# A tenth of an electron's charge in motion

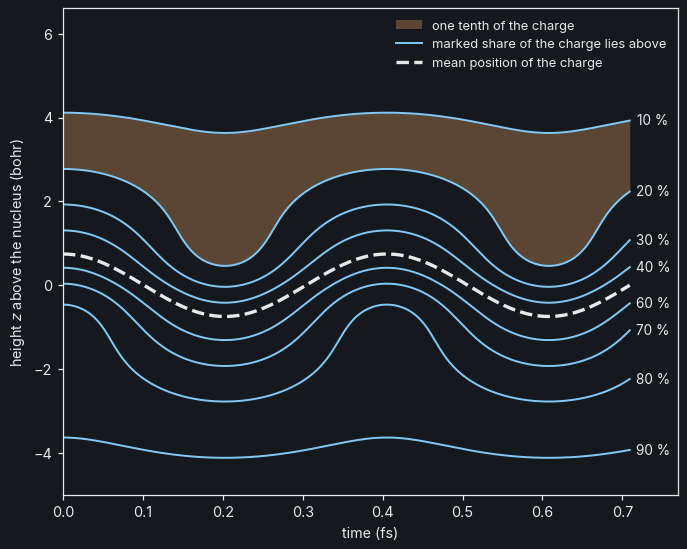

A hydrogen electron is prepared in an equal superposition of 1s and 2p, with a fixed relative phase and the 2p lobes along $z$. Its slow loss of energy to light is left out. Follow the shaded tenth of its charge cloud. No net charge crosses the band's edges, so a taller band means thinner charge.

## The lower edge falls

Measure the band's height at $t=0$, then at the first trough. It more than doubles, so the average charge per bohr of height drops to less than half. The cause is the only moving term in the density,

$$\psi_{1s}\,\psi_{2p}\cos\omega t ,$$

where the $\psi$ are the two real orbitals and $\hbar\omega$ is their energy difference. Above the nucleus this term first adds charge. Half a period later it removes charge, and the band must stretch across the depleted region.

## The upper edge hardly follows

The upper edge moves by only about 0.5 bohr. Far from the nucleus, $\psi_{1s}$ falls as $e^{-r}$ but $\psi_{2p}$ roughly as $e^{-r/2}$, with $r$ in bohr. The charge out there is nearly all 2p, with little 1s left to interfere with it.

Charge therefore moves where the two states overlap. Summed over all space, that motion gives the swing of the dashed line: the oscillating dipole that couples to light.